# Standing waves and level order at the N point

**Question.** A metal line is modelled as a bulk bcc crystal with one atom per primitive cell. The assumed cubic lattice constant is $a$ = 0.32 nm. An electron moves in the potential

$$V(\mathbf r)=2V_{\mathbf G}\cos(\mathbf G\cdot\mathbf r),\qquad \mathbf G=\frac{2\pi}{a}(1,1,0),$$

with the assumed component $V_{\mathbf G}$ = −0.5 eV. Find the two gap-edge states at N, where $\mathbf k=\mathbf G/2$, in the smallest plane-wave basis. Decide which is s-like and compare the model with the general statement.

**Conventions.** The origin is an atomic site and an inversion centre. Fourier components are defined by $V(\mathbf r)=\sum_{\mathbf K}V_{\mathbf K}e^{i\mathbf K\cdot\mathbf r}$, with $V_0=0$. "s-like" means even about the atom and non-zero on it. "p-like" means odd about the atom and linear in the displacement along $\mathbf G$ near it.

## (a) The smallest basis [3 marks]

Reciprocal lattice vectors of bcc are $(2\pi/a)(h,k,l)$ with $h+k+l$ even. The plane waves at N have kinetic energies proportional to

$$(h+\tfrac12)^2+(k+\tfrac12)^2+l^2 .$$

The minimum requires $l=0$ and $h,k\in\{0,-1\}$. Even $h+k$ leaves $(0,0,0)$ and $(-1,-1,0)$, so two waves meet at the lowest level: $e^{i\mathbf G\cdot\mathbf r/2}$ and $e^{-i\mathbf G\cdot\mathbf r/2}$. Since $G^2=8\pi^2/a^2$, their common energy is

$$\varepsilon=\frac{\hbar^2G^2}{8m}=\frac{\pi^2\hbar^2}{ma^2},$$

which is 7.344 eV with the free-electron mass $m$.

## (b) Diagonalisation [4 marks]

The two waves differ by $\mathbf G$, so the potential couples them through $V_{\mathbf G}$:

$$H=\begin{pmatrix}\varepsilon&V_{\mathbf G}\\V_{\mathbf G}&\varepsilon\end{pmatrix}.$$

The vectors $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$ are eigenvectors. Normalised over the crystal volume $\Omega$, and up to a phase, they give

$$\psi_c=\sqrt{\tfrac{2}{\Omega}}\cos\frac{\mathbf G\cdot\mathbf r}{2},\quad E_c=\varepsilon+V_{\mathbf G};\qquad
\psi_s=\sqrt{\tfrac{2}{\Omega}}\sin\frac{\mathbf G\cdot\mathbf r}{2},\quad E_s=\varepsilon-V_{\mathbf G}.$$

The gap is $2|V_{\mathbf G}|$.

| Sign of $V_{\mathbf G}$, same magnitude | $E_c$ (eV) | $E_s$ (eV) | Lower edge |
|---|---:|---:|---|
| negative (the given model) | 6.844 | 7.844 | cosine |
| positive | 7.844 | 6.844 | sine |

## (c) Densities and character [4 marks]

The densities are

$$|\psi_{c,s}|^2=\frac{1\pm\cos(\mathbf G\cdot\mathbf r)}{\Omega},$$

with the upper sign for the cosine. Every atomic site $\mathbf R$ satisfies $\mathbf G\cdot\mathbf R=2\pi n$ with integer $n$. For a displacement $\mathbf u$ from that site,

$$\cos\frac{\mathbf G\cdot(\mathbf R+\mathbf u)}2=(-1)^n\cos\frac{\mathbf G\cdot\mathbf u}2,\qquad
\sin\frac{\mathbf G\cdot(\mathbf R+\mathbf u)}2=(-1)^n\sin\frac{\mathbf G\cdot\mathbf u}2 .$$

The cosine is therefore s-like at every atom, and the sine is p-like with a nodal plane through every atom.

Let $\theta=\mathbf G\cdot\mathbf r$. The half of the crystal nearest the atomic planes is $|\theta|<\pi/2$, modulo $2\pi$. It contains the fraction

$$\frac1{2\pi}\int_{-\pi/2}^{\pi/2}(1\pm\cos\theta)\,d\theta=\frac12\pm\frac1\pi ,$$

or 0.818 for the cosine and 0.182 for the sine.

Both states have kinetic energy $\varepsilon$. Their potential energies are

$$\frac1{2\pi}\int_{-\pi}^{\pi}2V_{\mathbf G}\cos\theta\,(1\pm\cos\theta)\,d\theta=\pm V_{\mathbf G}.$$

For $V_{\mathbf G}<0$ the potential is lowest on the atomic planes, and the s-like state is the lower edge. For $V_{\mathbf G}>0$ the p-like state is the lower edge.

## (d) Comparison with the general statement [4 marks]

Take any real periodic potential with inversion symmetry about the atom. Reality gives $V_{-\mathbf G}=V_{\mathbf G}^*$ and inversion gives $V_{-\mathbf G}=V_{\mathbf G}$, so $V_{\mathbf G}$ is real. Between the two waves of part (a), only $V_0$ and $V_{\pm\mathbf G}$ have matrix elements. With $V_0=0$, degenerate first-order perturbation theory thus gives the matrix of part (b). For $V_{\mathbf G}\ne0$ and a sufficiently weak potential, the order is that of part (c).

For the cosine potential, adding the waves $e^{\pm3i\mathbf G\cdot\mathbf r/2}$, of kinetic energy $9\varepsilon$, tests this statement. Write $V=V_{\mathbf G}$. The even and odd combinations separate into

$$H_{\pm}=\begin{pmatrix}\varepsilon\pm V&V\\V&9\varepsilon\end{pmatrix}.$$

With $S_\pm=\sqrt{(4\varepsilon\pm V/2)^2+V^2}$, the lowest even and odd levels are

$$E_c'=5\varepsilon+\frac V2-S_-,\qquad E_s'=5\varepsilon-\frac V2-S_+ .$$

Using $S_+^2-S_-^2=8\varepsilon V$,

$$E_c'-E_s'=V\left(1+\frac{8\varepsilon}{S_++S_-}\right).$$

The bracket is positive, so the sign of $V$ fixes the order in this four-wave model too. The bracket tends to 2 as $V\to0$, which recovers the two-wave splitting.

For the given parameters, $E_c'$ = 6.840 eV and $E_s'$ = 7.840 eV. Their separation is 0.99993 eV, against 1.00000 eV for two waves.

The two-wave and four-wave levels are compared in the figure as functions of $V_{\mathbf G}$, with $a$ = 0.32 nm held fixed. In both models the cosine and sine levels cross at $V_{\mathbf G}=0$, with the s-like cosine lower on the negative side and the p-like sine lower on the positive side. The two added waves push both levels down, and the shift grows with $|V_{\mathbf G}|$ without changing their order.

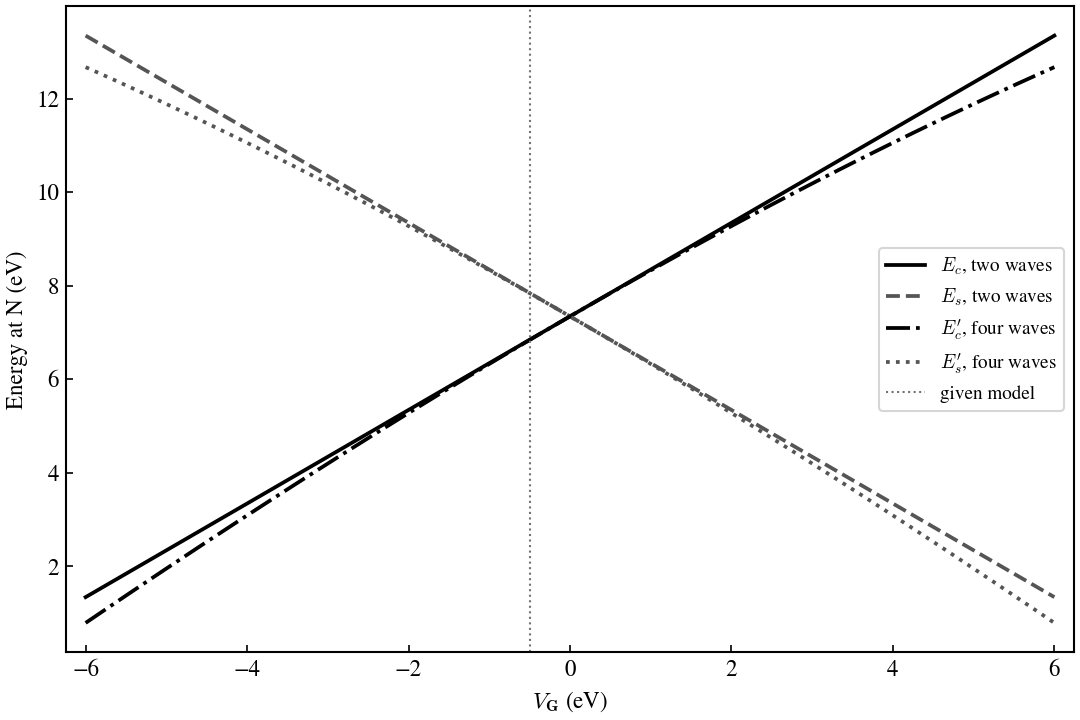

**Answer.** The given model has its s-like cosine state at $\varepsilon+V_{\mathbf G}$ as the lower edge and its p-like sine state at $\varepsilon-V_{\mathbf G}$ as the upper edge.